# Debye-Bueche scattering: how a nanoporous copper bonding layer responds to change

> A two-phase layer with pore fraction $\phi$, contrast $\Delta\rho$ and correlation function $\gamma(r)=e^{-r/a}$ scatters, per unit volume and solid angle, as
> $$I(q)=\frac{8\pi a^3\phi(1-\phi)(\Delta\rho)^2}{(1+q^2a^2)^2},\qquad \frac{S}{V}=\frac{4\phi(1-\phi)}{a}.$$
> **Question.** A copper layer has $a$ = 20 nm and $\phi$ = 0.4. One condition is changed at a time. Does the intensity at fixed $q$ rise or fall, and by how much?

**Comment 1, on the symbols.** $\rho$ is the scattering length density, taken as real, and $\Delta\rho$ is its difference between solid and pore. $q$ is the magnitude of the scattering vector. $S$ is the area of the solid-pore interface and $V$ the total volume, pores included. The premises are single scattering, a statistically homogeneous and isotropic structure, and a sample so large that its outer boundary does not enter. The mean density is subtracted, so $I(0)$ denotes the limit $q\to0$.

**Comment 2, on "scatters as".** The density fluctuation has variance $\phi(1-\phi)(\Delta\rho)^2$, and its correlation at distance $r$ is this variance times $\gamma(r)$. The intensity is the Fourier transform of that correlation. Averaging the phase factor over directions gives $\sin(qr)/(qr)$, hence

$$\int\gamma\,e^{-i\mathbf q\cdot\mathbf r}\,d^3r=\frac{4\pi}{q}\,\mathrm{Im}\int_0^\infty r\,e^{-r(1/a-iq)}dr=\frac{4\pi}{q}\,\mathrm{Im}\frac{1}{(1/a-iq)^2}=\frac{8\pi a^3}{(1+q^2a^2)^2}.$$

**Comment 3, on "$S/V$".** Two points a distance $r$ apart lie in different phases with probability $2\phi(1-\phi)[1-\gamma(r)]$, which starts as $2\phi(1-\phi)r/a$. A short needle of length $r$ and random direction crosses a smooth interface on average $(S/V)\,r\,\langle|\cos\theta|\rangle=(S/V)\,r/2$ times. To first order in $r$ the two expressions are equal, which gives $S/V=4\phi(1-\phi)/a$.

**Comment 4, on two quantities that decide signs.** For $qa\to\infty$,

$$q^4I\to\frac{8\pi\phi(1-\phi)(\Delta\rho)^2}{a}=2\pi(\Delta\rho)^2\frac SV,$$

so the tail measures interface. The integral over all $q$,

$$\int_0^\infty q^2I\,dq=2\pi^2\phi(1-\phi)(\Delta\rho)^2,$$

does not contain $a$.

**Comment 5, on the starting point.** The solid is given an assumed scattering length density of 6 × 10¹¹ cm$^{-2}$, and the pores are empty. The intensity is read at $q$ = 0.01 nm$^{-1}$, where $qa$ = 0.200, and at $q$ = 0.3 nm$^{-1}$, where $qa$ = 6. The model gives 1.61 × 10⁷ cm$^{-1}$ and 1.27 × 10⁴ cm$^{-1}$ per steradian, and $S/V$ = 0.0480 nm$^{-1}$.

## Change 1: the structure coarsens

*$a$ grows to 25 nm; $\phi$ and $\Delta\rho$ stay.*

**Reasoning.** Larger correlated regions raise $I(0)$ as $a^3$. Less interface lowers the tail as $1/a$. The integral in Comment 4 is fixed, so intensity moves from high to low $q$, and the sign depends on where one reads.

**Calculation.** For a small change,

$$\frac{\partial\ln I}{\partial\ln a}=\frac{3-q^2a^2}{1+q^2a^2},$$

which changes sign at $qa=\sqrt3$. For a finite step from $a_1$ to $a_2$, put $u=\sqrt{a_2/a_1}$ and $x=qa_1$. Equal intensities require $u^3(1+x^2)=1+u^4x^2$. Dividing out $u-1$ gives $x^2=(1+u+u^2)/u^3$, or

$$q_*^2\,a_1a_2=1+u+\frac1u.$$

Here $q_*$ = 0.0776 nm$^{-1}$. The intensity is multiplied by 1.87 at the lower reading and by 0.816 at the upper one.

## Change 2: the pore fraction falls at fixed $a$

*$\phi$ goes from 0.4 to 0.3.*

**Reasoning.** The intensity follows the variance $\phi(1-\phi)=\tfrac14-(\phi-\tfrac12)^2$. Moving away from one half lowers it, with the same factor at every $q$. The curve keeps its shape.

**Calculation.** The factor is 0.875, for $S/V$ as well. A change from 0.4 to 0.6 would instead leave the intensity unaltered, because it exchanges the two volume fractions. Thus the sign of the response to $\phi$ depends on the side of one half, and the intensity does not distinguish $\phi$ from $1-\phi$.

## Change 3: the pore fraction falls at fixed interface

*$\phi$ again goes from 0.4 to 0.3, but $S/V$ is held.*

**Reasoning.** Comment 4 pins the tail. The variance falls, and $a=4\phi(1-\phi)/(S/V)$ must fall with it. Both losses act on $I(0)$, so the drop is concentrated at low $q$.

**Calculation.** With $k$ the ratio of new to old $\phi(1-\phi)$, the length becomes $ka$ = 17.5 nm. The intensity ratio is

$$k^4\left(\frac{1+q^2a^2}{1+k^2q^2a^2}\right)^2=\left(1-\frac{1-k^2}{1+k^2q^2a^2}\right)^2,$$

where $a$ is the old length. For $k<1$ it is below 1 at every finite $q$, starts at $k^4$ and tends to 1. It equals 0.597 at the lower reading and 0.984 at the upper one.

## Change 4: the pores are filled

*A filler with an assumed scattering length density of 10¹¹ cm$^{-2}$ occupies every pore; the solid does not move.*

**Reasoning.** Matter is added, yet the intensity falls: scattering depends on the difference between the phases, and the filler reduces it. Geometry is untouched, so $a$ and $S/V$ stay.

**Calculation.** With $\rho_s$ and $\rho_f$ for solid and filler, the factor is

$$\left(1-\frac{\rho_f}{\rho_s}\right)^2,$$

which is 0.694 in this model at every $q$. A tail read with the old contrast would therefore understate $S/V$ by this same factor.

## Change 5: the layer is heated

*The temperature rises by 10 K from 293 K. The model layer is free to expand equally in all directions, with empty pores.*

**Reasoning.** The length $a$ grows, as in Change 1, which suggests a rise at low $q$. But the solid is also diluted. If every length grows by a factor $\lambda$, then $\phi$ stays and $\Delta\rho$ falls as $\lambda^{-3}$. The square of the contrast brings $\lambda^{-6}$ against the gain $\lambda^3$, so $I(0)$ falls as $\lambda^{-3}$. In the tail both effects reduce the intensity, which falls as $\lambda^{-7}$.

**Calculation.** At $\lambda=1$,

$$\frac{d\ln I}{d\ln\lambda}=\frac{3-q^2a^2}{1+q^2a^2}-6=-\frac{3+7q^2a^2}{1+q^2a^2},$$

which is negative at every $q$. The compiled linear expansion of copper is 16.5 ppm/K at 293 K (Kaye and Laby Online); it is held constant over the step. Then $\lambda-1$ = 0.0165 percent, and the intensity changes by −0.0520 percent at the lower reading and by −0.114 percent at the upper one.

## The five responses side by side

All entries are changes in percent.

| Change | $I$ at $q$ = 0.01 nm$^{-1}$ | $I$ at $q$ = 0.3 nm$^{-1}$ | $S/V$ |
|---|---|---|---|
| 1. Coarsening | 87.1 | −18.4 | −20 |
| 2. Lower $\phi$, fixed $a$ | −12.5 | −12.5 | −12.5 |
| 3. Lower $\phi$, fixed $S/V$ | −40.3 | −1.63 | 0 |
| 4. Filled pores | −30.6 | −30.6 | 0 |
| 5. Heating | −0.0520 | −0.114 | −0.0165 |

**Comment 6, on reading the table backwards.** Changes 2 and 4 both multiply the whole curve by a constant, so a relative intensity curve cannot separate them. Their interface areas differ: Change 2 lowers $S/V$, and Change 4 leaves it alone. Coarsening is the one change of the five that raises one reading and lowers the other.

Only the coarsening curve crosses 1, at $q_*$ = 0.0776 nm$^{-1}$; filling the pores and lowering $\phi$ at fixed $a$ give level lines, while lowering $\phi$ at fixed $S/V$ removes intensity mainly at low $q$. Plotted is the ratio of new to old intensity against $q$ for Changes 1 to 4, each starting from $a$ = 20 nm and $\phi$ = 0.4 with empty pores. The new values are $a$ = 25 nm in Change 1, $\phi$ = 0.3 in Changes 2 and 3, and $\rho_f/\rho_s$ = 0.167 in Change 4.

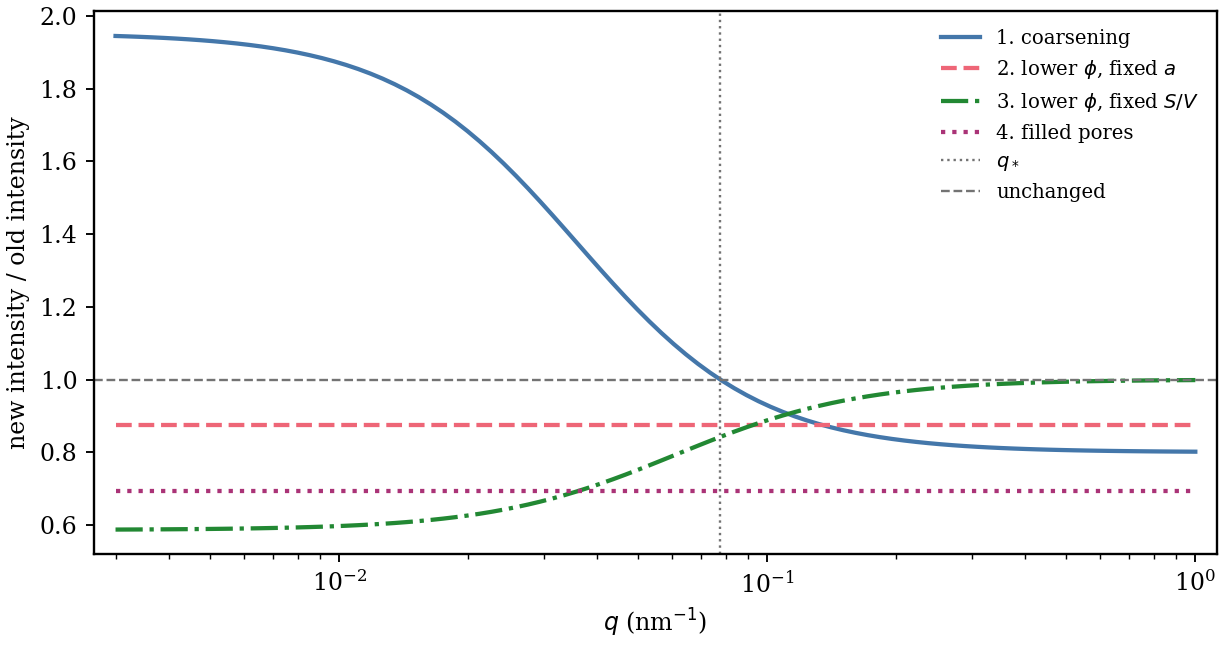

